When a charge hops between molecules, the surroundings must rearrange. The energy scale of that rearrangement, $\lambda$, is printed nowhere below, yet panel (c) contains it for two model materials, X and Y. The panel shows how the calculated conductance of a bond from site Q to site j changes when simple hopping rates are replaced by Marcus rates, which include $\lambda$.

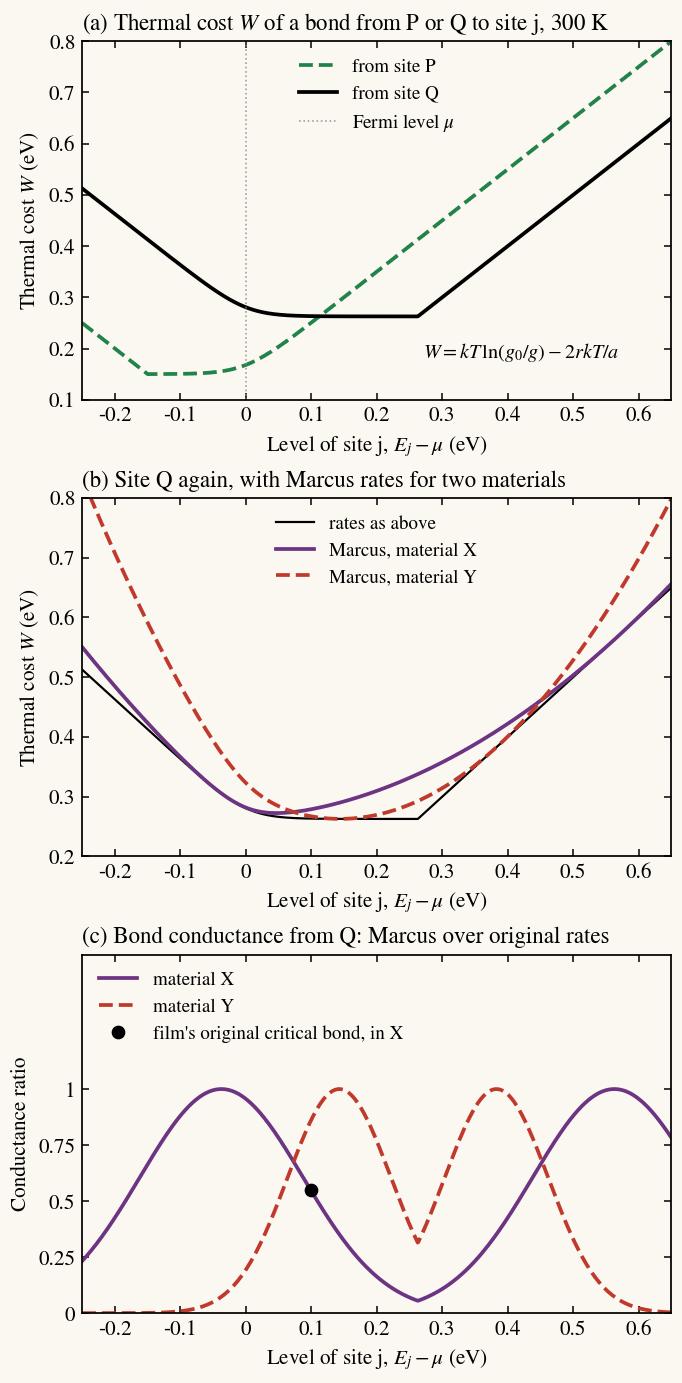

Let $\Delta=E_j-E_Q$ be the energy step of the hop. In the simple rates, an upward hop costs $\Delta$ and a downward hop nothing. In the Marcus rates, the barrier is $(\lambda+\Delta)^2/4\lambda$. All other factors are kept the same, so only the difference $D$ between the two costs matters.

**Downward**, $\Delta=-|\Delta|$:

$$D=\frac{(\lambda-|\Delta|)^2}{4\lambda}.$$

**Upward**, $\Delta=|\Delta|$:

$$D=\frac{(\lambda+\Delta)^2}{4\lambda}-\Delta=\frac{(\lambda+\Delta)^2-4\lambda\Delta}{4\lambda}=\frac{(\lambda-|\Delta|)^2}{4\lambda}.$$

Both directions give the same result, so the conductance ratio is

$$e^{-D/kT}=\exp\left[-\frac{(\lambda-|\Delta|)^2}{4\lambda kT}\right].$$

It reaches 1 at $\Delta=\pm\lambda$. The two peaks are therefore $2\lambda$ apart, with Q's own level midway between them. At that level $\Delta=0$, and the ratio dips to $e^{-\lambda/4kT}$. Peak spacing and dip depth are two separate routes to the same $\lambda$.

**Material X, from the spacing.** The purple peaks lie near $-0.04$ and $0.56$ eV, so $\lambda\approx0.60/2=0.30$ eV. At 300 K, $4kT=0.103$ eV, which predicts a dip to $e^{-2.9}\approx0.055$. Check the purple minimum against the bottom axis.

**Material Y, from the depth.** The red dip reaches about 0.3, so

$$\lambda\approx0.103\ \text{eV}\times\ln\frac{1}{0.3}\approx0.12\ \text{eV}.$$

Now measure between the red peaks: half their distance must give this energy again, and it does.